Dear colleague,

A sinusoidal pattern of friction heating leaves a weaker temperature pattern in a wafer than its local flux would suggest, because the silicon carries heat sideways from the crests to the troughs. For a wafer of thickness $t$ and conductivity $k$, cooled through its two faces with total coefficient $h$, a flux of amplitude $q_1$ and wavenumber $K$ gives the temperature amplitude
\begin{equation}
\theta_1=\frac{q_1}{h\,(1+K^2L^2)},\qquad L=\sqrt{\frac{kt}{h}} .
\label{result}
\end{equation}
I derive this below from the heat equation in the full thickness, with a bound on the error made by calling the wafer thin.

\textbf{Premises.} Let $x$ run along the wafer and $z$ through it, from the polished face $z=0$ to the back face $z=t$. Nothing depends on the third coordinate.

\begin{enumerate}
\item The wafer, with its oxide film, is represented by one slab of uniform, isotropic and constant conductivity $k$. The temperature $T$ is steady in the frame of the wafer.
\item Friction releases heat at the polished face at the rate $q(x)=q_0+q_1\cos Kx$ per unit area, with $K>0$ and $q_1>0$. This pattern is fixed to the wafer.
\item The polished face loses heat to slurry and pad at the rate $h_f(T-T_f)$ per unit area, and the back face loses heat to the carrier at the rate $h_b(T-T_b)$. The temperatures $T_f$ and $T_b$ are uniform, the coefficients are constant and not negative, and $h=h_f+h_b$ is positive.
\item The temperature has the same period $2\pi/K$ in $x$ as the flux. Wafer edges are thereby left out of the model.
\end{enumerate}

\textbf{Separating the pattern from the mean.} The heat equation and both face conditions are linear, so we may write $T(x,z)=\bar T(z)+\theta(z)\cos Kx$. The part $\bar T$ takes up $q_0$, $T_f$ and $T_b$. Inserting the cosine part into $\partial^2T/\partial x^2+\partial^2T/\partial z^2=0$ leaves
\begin{equation}
\theta''=K^2\theta .
\label{ode}
\end{equation}
At the polished face, the heat conducted into the silicon is the friction heat less the heat lost to slurry and pad. At the back face, the conducted heat equals the loss to the carrier. Hence
\begin{equation}
-k\theta'(0)=q_1-h_f\theta(0),\qquad -k\theta'(t)=h_b\theta(t).
\label{faces}
\end{equation}

This separated form loses no solution. Let $u$ be the difference of two periodic solutions of the full problem. It obeys Laplace's equation and the face conditions without sources. Multiply Laplace's equation by $ku$ and integrate by parts over one period. The contributions of the two side boundaries cancel, and
\begin{equation}
k\int\!\!\int|\nabla u|^2\,dx\,dz+\int\left[h_fu^2(x,0)+h_bu^2(x,t)\right]dx=0 .
\end{equation}
No term is negative, so each vanishes. The first makes $u$ constant, and the second makes that constant zero because $h>0$.

\textbf{The heat balance through the thickness.} Integrate (\ref{ode}), multiplied by $k$, from $z=0$ to $z=t$. The left side gives $k\theta'(t)-k\theta'(0)$, which by (\ref{faces}) equals $-h_b\theta(t)+q_1-h_f\theta(0)$. Therefore
\begin{equation}
kK^2\int_0^t\theta\,dz+h_f\theta(0)+h_b\theta(t)=q_1 .
\label{balance}
\end{equation}
The first term is the heat carried sideways, and the other two are the face losses. If $\theta$ took one value throughout the thickness, (\ref{balance}) would give (\ref{result}) at once. It remains to find how far $\theta$ varies with $z$.

\textbf{The profile in depth.} The solution of (\ref{ode}) that meets the back-face condition, written with the back-face amplitude $\theta_b=\theta(t)$, is
\begin{equation}
\theta(z)=\theta_b\left[\cosh K(t-z)+\frac{h_b}{kK}\sinh K(t-z)\right].
\label{profile}
\end{equation}
At $z=t$ its value is $\theta_b$ and its slope is $-h_b\theta_b/k$, as (\ref{faces}) requires. The polished-face condition then fixes the amplitude:
\begin{equation}
\theta_b=\frac{q_1}{h\cosh Kt+\left(kK+\dfrac{h_fh_b}{kK}\right)\sinh Kt}.
\label{back}
\end{equation}
The denominator is positive, so $\theta_b>0$. The bracket in (\ref{profile}) falls as $z$ grows, and it ends at 1. With $\theta_f=\theta(0)$ this means
\begin{equation}
\theta_b\le\theta(z)\le\theta_f=\rho\,\theta_b,\qquad
\rho=\cosh Kt+\frac{h_b}{kK}\sinh Kt .
\label{rho}
\end{equation}

\textbf{Bracketing the thin-wafer formula.} Replace every $\theta$ on the left of (\ref{balance}) by its lower bound $\theta_b$, and then by its upper bound $\theta_f$. The left side becomes first no larger and then no smaller than $q_1$:
\begin{equation}
(h+ktK^2)\,\theta_b\le q_1\le(h+ktK^2)\,\theta_f .
\end{equation}
Now define $\theta_1=q_1/(h+ktK^2)$. Dividing by $h+ktK^2$ gives $\theta_b\le\theta_1\le\theta_f$. Both $\theta(z)$ and $\theta_1$ thus lie in an interval of length $(\rho-1)\theta_b$, and since $\theta_b\le\theta_1$,
\begin{equation}
\frac{|\theta(z)-\theta_1|}{\theta_1}\le\rho-1\qquad\mbox{at every depth.}
\label{bound}
\end{equation}

The second term of $\rho$ can be written as $(h_bt/k)\,\sinh(Kt)/(Kt)$. So $\rho$ tends to 1 when
\begin{equation}
Kt\to0\qquad\mbox{and}\qquad \frac{h_bt}{k}\to0 .
\label{thin}
\end{equation}
These two limits define a thin wafer here. In them, the relative difference between $\theta(z)$ and $\theta_1$ vanishes at every depth. Taking $h$ out of the denominator of $\theta_1$ gives
\begin{equation}
\theta_1=\frac{q_1}{h+ktK^2}=\frac{q_1}{h\left(1+K^2kt/h\right)}=\frac{q_1}{h\,(1+K^2L^2)},
\end{equation}
which is (\ref{result}).

\textbf{What the healing length does.} Without sideways conduction, the balance of friction heat and face losses would give the local amplitude $q_1/h$. The wafer multiplies it by $1/(1+K^2L^2)$. This factor is also what results from averaging the local temperature pattern with the weight $e^{-|s|/L}/(2L)$, whose integral over all $s$ is 1. The part of $\cos K(x-s)$ that is odd in $s$ drops out, and
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-|s|/L}}{2L}\cos K(x-s)\,ds
=\frac{\cos Kx}{L}\,\mathrm{Re}\int_0^\infty e^{-(1/L-iK)s}\,ds
=\frac{\cos Kx}{1+K^2L^2}.
\end{equation}
Each point of the wafer therefore reports an average of the friction pattern around it, weighted over the distance $L$. At $KL=1$, that is at the wavelength $2\pi L$, the amplitude is half the local value.

\textbf{A silicon wafer in oxide polishing.} Take a wafer of thickness $t=$ 0.775 mm and the compiled conductivity of silicon, $k=$ 130 W/(m\,K) (Ioffe Institute, temperature not stated). For the faces I assume $h_f=$ 4000 W/(m$^2$\,K) towards slurry and pad and $h_b=$ 1000 W/(m$^2$\,K) towards the carrier. The total is $h=$ 5000 W/(m$^2$\,K), and the healing length is
\begin{equation}
L=\sqrt{\frac{kt}{h}}=4.49\ \mathrm{mm}.
\end{equation}

For the flux, let the polishing pressure be $p=$ 20 kPa and the sliding speed $v=$ 1 m/s, both uniform. Let the friction coefficient vary along the wafer as $\bar\mu+\mu_1\cos Kx$, with an assumed amplitude $\mu_1=$ 0.1 and a mean $\bar\mu\ge\mu_1$. The model releases all friction work as heat at the polished face, so
\begin{equation}
q_1=\mu_1pv=2\ \mathrm{kW/m^2}.
\end{equation}

At a chosen wavelength of 20 mm, $KL=$ 1.41. The local amplitude would be $q_1/h=$ 0.400 K. Sideways conduction multiplies it by 0.335, and (\ref{result}) gives
\begin{equation}
\theta_1=0.134\ \mathrm{K}.
\end{equation}
The difference between crest and trough is twice this, 0.268 K. Half the local amplitude would survive at the longer wavelength $2\pi L=$ 28.2 mm.

The full-thickness solution tests the thin-wafer step for the same inputs. Equations (\ref{back}) and (\ref{rho}) give amplitudes of 0.1314 K at the back face and 0.1362 K at the polished face, with $\theta_1=$ 0.1338 K between them. The bound (\ref{bound}) is $\rho-1=$ 3.6\,\%. These temperatures belong to the model, since they rest on the assumed $h_f$, $h_b$ and $\mu_1$.

The two face amplitudes spread apart towards short wavelengths, with the thin-wafer value $\theta_1$ between them, and all three draw together near the local amplitude $q_1/h$ at long ones. They are plotted against the wavelength $2\pi/K$ for fixed $t=$ 0.775 mm, $k=$ 130 W/(m\,K), $h_f=$ 4000 W/(m$^2$\,K), $h_b=$ 1000 W/(m$^2$\,K) and $q_1=$ 2 kW/m$^2$. The vertical line marks the wavelength $2\pi L$, where $\theta_1$ is half the local amplitude.

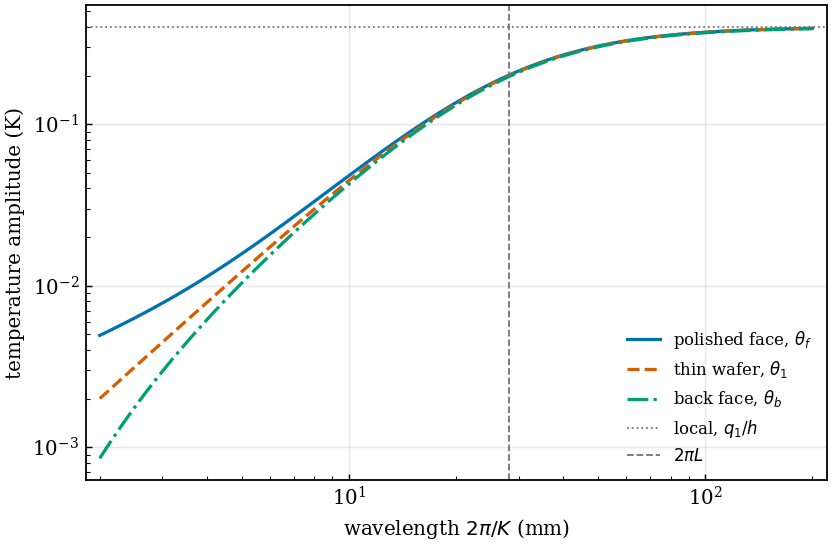

With best regards,

A theorist